# Limits and scaling of the centroid and ring-polymer rate over a parabolic barrier

## 1. Model and premises

A particle of mass $m$ and coordinate $x$ is coupled to harmonic oscillators:

$$H=\frac{p^2}{2m}+V(x)+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\left(q_j-\frac{c_jx}{m_j\omega_j^2}\right)^2\right].$$

Thus $V(x)$ is the energy with the bath relaxed around the particle. We adopt three premises.

- Paths in the well see $V=\tfrac12m\omega_0^2(x-x_w)^2$, and paths at the barrier see $V=V^*-\tfrac12m\omega_b^2x^2$.
- The well is in thermal equilibrium, with $\beta=1/k_BT$ and $\beta V^*\gg1$.
- The rate counts escape over one barrier, and a trajectory that has run down either side does not return.

The friction kernel is $\gamma(t)=\sum_j c_j^2\cos(\omega_jt)/(mm_j\omega_j^2)$. Its Laplace transform $\hat\gamma(z)$ defines

$$K(z)=z\hat\gamma(z)=\sum_j\frac{c_j^2}{mm_j\omega_j^2}\,\frac{z^2}{z^2+\omega_j^2},$$

which rises monotonically for $z>0$ from zero to $\Omega^2=\gamma(0)$. For Debye phonons we give each mode the same weight in $\gamma(0)$ and take the normalised mode density $3\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta_D/\hbar$, where $\Theta_D$ is the Debye temperature. Then $K(z)=\Omega^2f(z/\omega_D)$, with

$$f(s)=\int_0^1\frac{3w^2s^2}{s^2+w^2}\,dw=3s^2\left(1-s\arctan\frac1s\right).$$

Expanding the arctangent gives

$$f=3s^2-\frac{3\pi}{2}s^3+\dots\quad(s\ll1),\qquad f=1-\frac{3}{5s^2}+\frac{3}{7s^4}-\dots\quad(s\gg1).\tag{1}$$

## 2. The rate

### The centroid density

A ring polymer with infinitely many beads is a periodic path $x(\tau)=\sum_nx_ne^{i\nu_n\tau}$, with $\nu_n=2\pi n/\beta\hbar$ and centroid $x_0$. Completing the square in each Fourier component of the bath leaves, at the barrier, the weight

$$\exp\left\{-\beta V^*-\frac{\beta m}{2}\sum_{n=-\infty}^{\infty}\left[\nu_n^2+K(\nu_n)-\omega_b^2\right]|x_n|^2\right\}.$$

In the well, with $x$ measured from $x_w$, $V^*$ is absent and $+\omega_0^2$ replaces $-\omega_b^2$. The bath determinants are the same in both regions and cancel in the ratio.

> **Predict.** With what power does each bracket with $n\ge1$ enter the centroid density?

The power is $-1$, because the real and imaginary parts of $x_n$ each supply an inverse square root. Integration over the well centroid gives $(2\pi/\beta m\omega_0^2)^{1/2}$, and the mean forward velocity is $(2\pi\beta m)^{-1/2}$. The centroid transition-state rate through $x_0=0$ is therefore $(\omega_0/2\pi)e^{-\beta V^*}\Xi$, where

$$\Xi=\prod_{n=1}^\infty\frac{\nu_n^2+K(\nu_n)+\omega_0^2}{\nu_n^2+K(\nu_n)-\omega_b^2}.$$

### Recrossing

Ring-polymer molecular dynamics (RPMD) propagates the beads classically with their physical masses.

> **Predict.** Does the fraction of flux that survives recrossing depend on $\hbar$?

It does not. For a quadratic Hamiltonian the centroids decouple from the internal ring modes and obey the classical equations with classical thermal statistics. Let $x$ and $q_j$ now denote centroids, and form

$$\xi=m(\dot x+\lambda x)+\sum_j\frac{c_j(\dot q_j+\lambda q_j)}{\omega_j^2+\lambda^2}.$$

The equations of motion give $\dot\xi=\lambda\xi$ when $\lambda$ is the positive root of $\lambda^2+K(\lambda)=\omega_b^2$. The other normal modes oscillate, so the sign of $\xi$ decides the final side. Thermal averages at $x=0$ give

$$\langle\dot x\xi\rangle=k_BT,\qquad\langle\xi^2\rangle=mk_BT\left[1+\frac{K(\lambda)}{\lambda^2}\right]=mk_BT\,\frac{\omega_b^2}{\lambda^2}.$$

With $\theta$ the step function, the transmission coefficient is $\kappa=\langle\dot x\,\theta(\xi)\rangle/\langle\dot x\,\theta(\dot x)\rangle$. For zero-mean Gaussian variables this ratio equals their correlation coefficient. Since $\langle\dot x^2\rangle=k_BT/m$, we obtain the Grote–Hynes factor $\kappa=\lambda/\omega_b$, and the RPMD rate is

$$k=\frac{\omega_0}{2\pi}\,\frac{\lambda}{\omega_b}\,e^{-\beta V^*}\,\Xi.\tag{2}$$

The function $z^2+K(z)-\omega_b^2$ increases with $z$ and vanishes at $\lambda$. The integrals over the internal modes therefore converge when $\nu_1>\lambda$, which restricts (2) to

$$T>T_c=\frac{\hbar\lambda}{2\pi k_B}.$$

## 3. Dimensional analysis

> **Predict.** How many independent dimensionless groups can be formed from $m$, $V^*$, $k_BT$, $\hbar$, $\omega_0$, $\omega_b$, $\omega_D$ and $\Omega$?

Eight quantities in three dimensions give five groups. The mass appears in none, because the other seven are built from energy and time alone. We choose $\beta V^*$ and

$$b=\beta\hbar\omega_b,\qquad r=\frac{\omega_0}{\omega_b},\qquad d=\frac{\omega_D}{\omega_b},\qquad g=\frac{\Omega^2}{\omega_b^2}.$$

With $y_n=2\pi n/b$, the two factors become

$$\kappa^2+gf(\kappa/d)=1,\qquad\Xi=\prod_{n=1}^\infty\left[1+\frac{1+r^2}{y_n^2+gf(y_n/d)-1}\right].\tag{3}$$

The barrier height enters through the exponential alone. Both $\kappa$ and $k_BT_c/\hbar\omega_b=\kappa/2\pi$ are functions of $g$ and $d$. Above $T_c$ every factor of $\Xi$ exceeds one. Because $f$ is increasing, raising $g$ lowers both $\kappa$ and $\Xi$, while raising $d$ at $g>0$ raises both.

## 4. Limits of the transmission coefficient

### Weak coupling

For $g\to0$, inserting $\kappa=1$ in the coupling term of (3) gives

$$\kappa=1-\tfrac12gf(1/d)+O(g^2).\tag{4}$$

### Fast bath or strong coupling

> **Predict.** Does $\kappa$ fall as $1/g$ or as $1/\sqrt g$ at large $g$?

It falls as $1/\sqrt g$. At low frequency $K\propto z^2$, so the bath multiplies the inertia by $M=1+3g/d^2$. Put $s=\kappa/d$ and $Q=d^2+3g$. The small-$s$ expansion (1) turns (3) into $Qs^2-\tfrac{3\pi}{2}gs^3+\dots=1$, and one iteration for $Q\gg1$ gives

$$\kappa\simeq\frac{d}{\sqrt Q}\left(1+\frac{3\pi g}{4Q^{3/2}}\right).\tag{5}$$

The leading factor is $M^{-1/2}$. It crosses over from $1-3g/2d^2$ to $d/\sqrt{3g}$ near $3g=d^2$, where the added mass equals the bare mass.

### Slow bath

> **Predict.** Freeze the oscillators. At what coupling does the barrier disappear?

The frozen-bath curvature at $x=0$ is $m\omega_b^2(g-1)$, so the barrier turns into a well at $g=1$. For $\kappa\gg d$, the large-$s$ expansion (1) gives $\kappa^2+g-3gd^2/5\kappa^2\simeq1$, whence

$$\kappa^2\simeq\tfrac12\left[1-g+\sqrt{(1-g)^2+\tfrac{12}{5}gd^2}\right].\tag{6}$$

For small $d$ there are three regimes. When $1-g\gg d$, the particle crosses the frozen barrier:

$$\kappa^2\simeq1-g+\frac{3gd^2}{5(1-g)}.$$

At $g=1$, keeping the next term of (1) gives $\kappa^4\simeq\tfrac35d^2(1-5d^2/7\kappa^2)$, so

$$\kappa\simeq\left(\tfrac35\right)^{1/4}\sqrt d\left(1-\tfrac{5}{28}\sqrt{\tfrac53}\,d\right).\tag{7}$$

When $g-1\gg d$, write (3) as $d^2s^2+gf(s)=1$ and expand about the root $s_*$ of $gf(s_*)=1$:

$$\kappa\simeq d\,s_*\left[1-\frac{d^2s_*}{gf'(s_*)}\right].\tag{8}$$

Here $\lambda\simeq s_*\omega_D$, so the phonons set the time scale of the crossing. The scaling passes from $d^0$ through $d^{1/2}$ to $d^1$. The two terms under the root in (6) balance at $|1-g|\simeq d\sqrt{12/5}$, which defines the half-width of this crossover.

## 5. Limits of the quantum factor

### High temperature

> **Predict.** Does the bath enter the first quantum correction?

It first appears in the second. For $y_1\gg1,r,d,\sqrt g$, the logarithm of the $n$th factor is

$$\frac{1+r^2}{y_n^2}-\frac{(1+r^2)(r^2-1+2g)}{2y_n^4}+\dots$$

The sums $\sum y_n^{-2}=b^2/24$ and $\sum y_n^{-4}=\zeta(4)(b/2\pi)^4$, with $\zeta$ the Riemann zeta function, then give

$$\ln\Xi=\frac{(1+r^2)b^2}{24}-\frac{(1+r^2)(r^2-1+2g)b^4}{2880}+O(b^6).\tag{9}$$

As $b\to0$, (2) tends to the classical rate $k_{\rm cl}=(r\lambda/2\pi)e^{-\beta V^*}$.

### Slow and fast baths

> **Predict.** Above what temperature does the bath look frozen to the internal ring modes?

The argument of $f$ is $y_n/d=2\pi nT/\Theta_D$, so the crossover lies at $\Theta_D/2\pi$. Well above it we set $f=1$, and Euler's products for the sine and hyperbolic sine give

$$\Xi_0=\frac{\sinh u}{u}\,\frac{v}{\sin v},\qquad u=\frac b2\sqrt{r^2+g},\qquad v=\frac b2\sqrt{1-g}.\tag{10}$$

For $g>1$ the second factor is $|v|/\sinh|v|$. Restoring the term $-3d^2/5y_n^2$ of $f$ to first order gives

$$\ln\frac{\Xi}{\Xi_0}\simeq\frac35gd^2(1+r^2)\sum_{n=1}^\infty\frac{1}{y_n^2(y_n^2+g+r^2)(y_n^2+g-1)}.$$

In the opposite limit, $d\to\infty$ at fixed $g$ and $b<2\pi$, the combination $y_n^2+gf$ becomes $My_n^2$. To first order in $1/d^2$, $\Xi$ is then the uncoupled product, (10) at $g=0$, with $b$ replaced by $b/\sqrt M$.

### Soft and stiff wells

In (10) the well frequency enters through $u$. For $u\ll1$, $\ln(\sinh u/u)\simeq u^2/6$. For $u\gg1$ it is $u-\ln2u-e^{-2u}+\dots$, and the term $u$ lowers $V^*$ in the exponent by the zero-point energy $\tfrac12\hbar\sqrt{\omega_0^2+\Omega^2}$. We place this crossover at $u=1$.

### Strong coupling

For $g\to\infty$ at fixed $b$, $r$ and $d$, each factor in (3) approaches one. The sum of logarithms is dominated by $y_n$ of order $\sqrt g$, where $f\to1$, and becomes an integral:

$$\ln\Xi\simeq\frac{b}{2\pi}\int_0^\infty\frac{1+r^2}{y^2+g}\,dy=\frac{b(1+r^2)}{4\sqrt g}.$$

Strong coupling thus drives $k/k_{\rm cl}$ to one at fixed temperature.

### Approach to the crossover temperature

> **Predict.** With what power of $\epsilon=T/T_c-1$ does $\Xi$ diverge?

The divergence is a simple pole, since the first denominator has a simple zero. With $y_1=\kappa(1+\epsilon)$, that denominator is $B\epsilon+O(\epsilon^2)$, where $B=2\kappa^2+gsf'(s)$ at $s=\kappa/d$. Hence

$$\Xi=\frac A\epsilon+O(1),\qquad A=\frac{1+r^2}{B}\prod_{n=2}^\infty\left[1+\frac{1+r^2}{n^2\kappa^2+gf(n\kappa/d)-1}\right].\tag{11}$$

At the pole the modes $n=\pm1$ lose their restoring force, and the range of (2) ends.

## 6. Scaling with mass

Change $m$ while keeping $V(x)$ and the bath fixed. Then $g$ and $r$ are unchanged, $b\propto m^{-1/2}$ and $d\propto m^{1/2}$.

> **Predict.** Does $T_c$ scale as $m^{-1/2}$?

Differentiate $m\lambda^2+m\Omega^2f(\lambda/\omega_D)=m\omega_b^2$ at fixed $m\Omega^2$ and $m\omega_b^2$. Both $T_c$ and $k_{\rm cl}$ are proportional to $\lambda$, so they share the exponent

$$\frac{\partial\ln\lambda}{\partial\ln m}=-\frac{\kappa^2}{B}.\tag{12}$$

It equals $-1/2$ without coupling and approaches $-1/2M$ for $Q\gg1$. As $d\to0$, it tends to $-1/2$ for $g<1$, to $-1/4$ at $g=1$, and to zero for $g>1$.

## 7. Numbers for a model of H in Ta

Tantalum enters through $\Theta_D$ = 240 K, a compiled value (listed by Wikipedia) that we treat as independent of temperature. The assumed parameters are $\hbar\omega_0$ = 120 meV, $\hbar\omega_b$ = 80 meV, $V^*$ = 0.25 eV and $g$ = 0.5. The results below belong to this model.

The inputs give $\hbar\omega_D$ = 20.7 meV, $r$ = 1.50 and $d$ = 0.259. The crossover about $g=1$ has a half-width of 0.40. Solving (3) at the reference coupling and at four other assumed couplings gives the following table.

| $g$ | $\kappa$ from (3) | Limiting form | Its value | $T_c$ (K) |
|---|---|---|---|---|
| 0.1 | 0.951 | (4) | 0.952 | 140 |
| 0.5 | 0.731 | (6) | 0.733 | 108 |
| 1 | 0.422 | (7) | 0.421 | 62.4 |
| 3 | 0.127 | (8) | 0.127 | 18.8 |
| 30 | 0.0299 | (5) | 0.0295 | 4.41 |

The largest relative deviation of a limiting form from the root in this table is 1.2 %. At the reference coupling the bath lowers $T_c$ from its uncoupled value of 148 K to 108 K, and the pole in (11) has $A$ = 78.1.

Over what range of coupling does each of the forms (5) and (6) hold? The plot compares them with the root $\kappa$ of (3) as $g$ varies at fixed $d$ = 0.259. The slow-bath form (6) follows the root until the frozen barrier vanishes near $g=1$ and then levels off, while the root drops steeply and joins the strong-coupling form (5), which falls as $1/\sqrt g$ at large $g$.

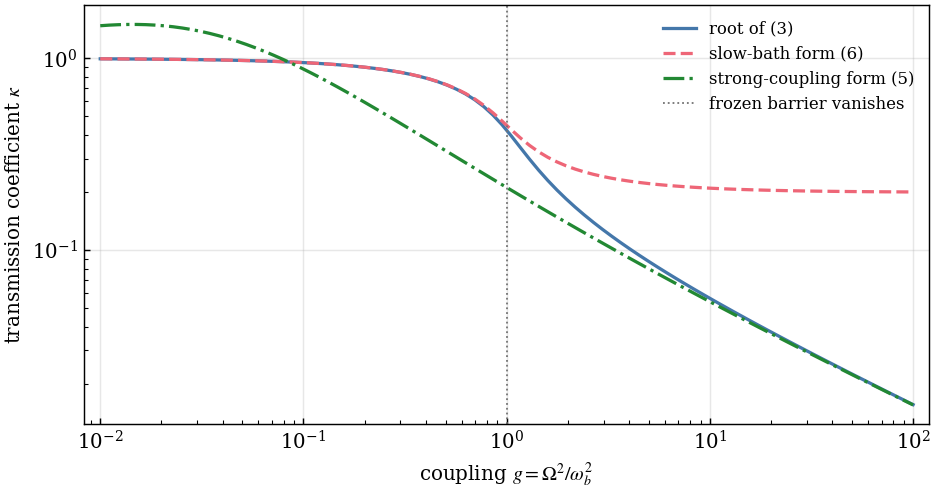

> **Predict.** Will the frozen-bath product (10) serve below the Debye temperature?

It will, except near $T_c$, where $\Xi$ diverges while $\Xi_0$ stays finite, its own pole $v=\pi$ lying lower, at 104 K. The relevant scale for freezing the bath is $\Theta_D/2\pi$ = 38.2 K, which lies below $T_c$. Throughout the allowed range, $f(y_n/d)$ exceeds $f(\kappa/d)$ = 0.931. At the four temperatures below, the largest relative deviation of $\Xi_0$ from $\Xi$ is 3.1 %.

| $T$ (K) | $b$ | $\Xi$ from (3) | $\Xi_0$ | $k$ (s⁻¹) |
|---|---|---|---|---|
| 150 | 6.19 | 45.7 | 44.3 | 3.86 × 10⁶ |
| 200 | 4.64 | 10.1 | 10.0 | 1.07 × 10⁸ |
| 300 | 3.09 | 3.11 | 3.10 | 4.16 × 10⁹ |
| 500 | 1.86 | 1.55 | 1.55 | 9.96 × 10¹⁰ |

The crossover $u=1$ lies at 770 K, so all four rows are on its zero-point side. At 500 K the two terms of (9) give $\Xi\simeq$ 1.55. At 300 K the bath multiplies the uncoupled rate by 0.675, of which recrossing supplies a factor 0.731 and the centroid density a factor 0.923.

The mass exponent (12) is −0.472. Replacing hydrogen (1.008 amu) by deuterium (2.014 amu) and solving (3) again lowers $T_c$ to 78.3 K. At 300 K the ratio $k_{\rm H}/k_{\rm D}$ is 2.35, the product of 1.38 from the classical rate and a larger factor, 1.70, from $\Xi$.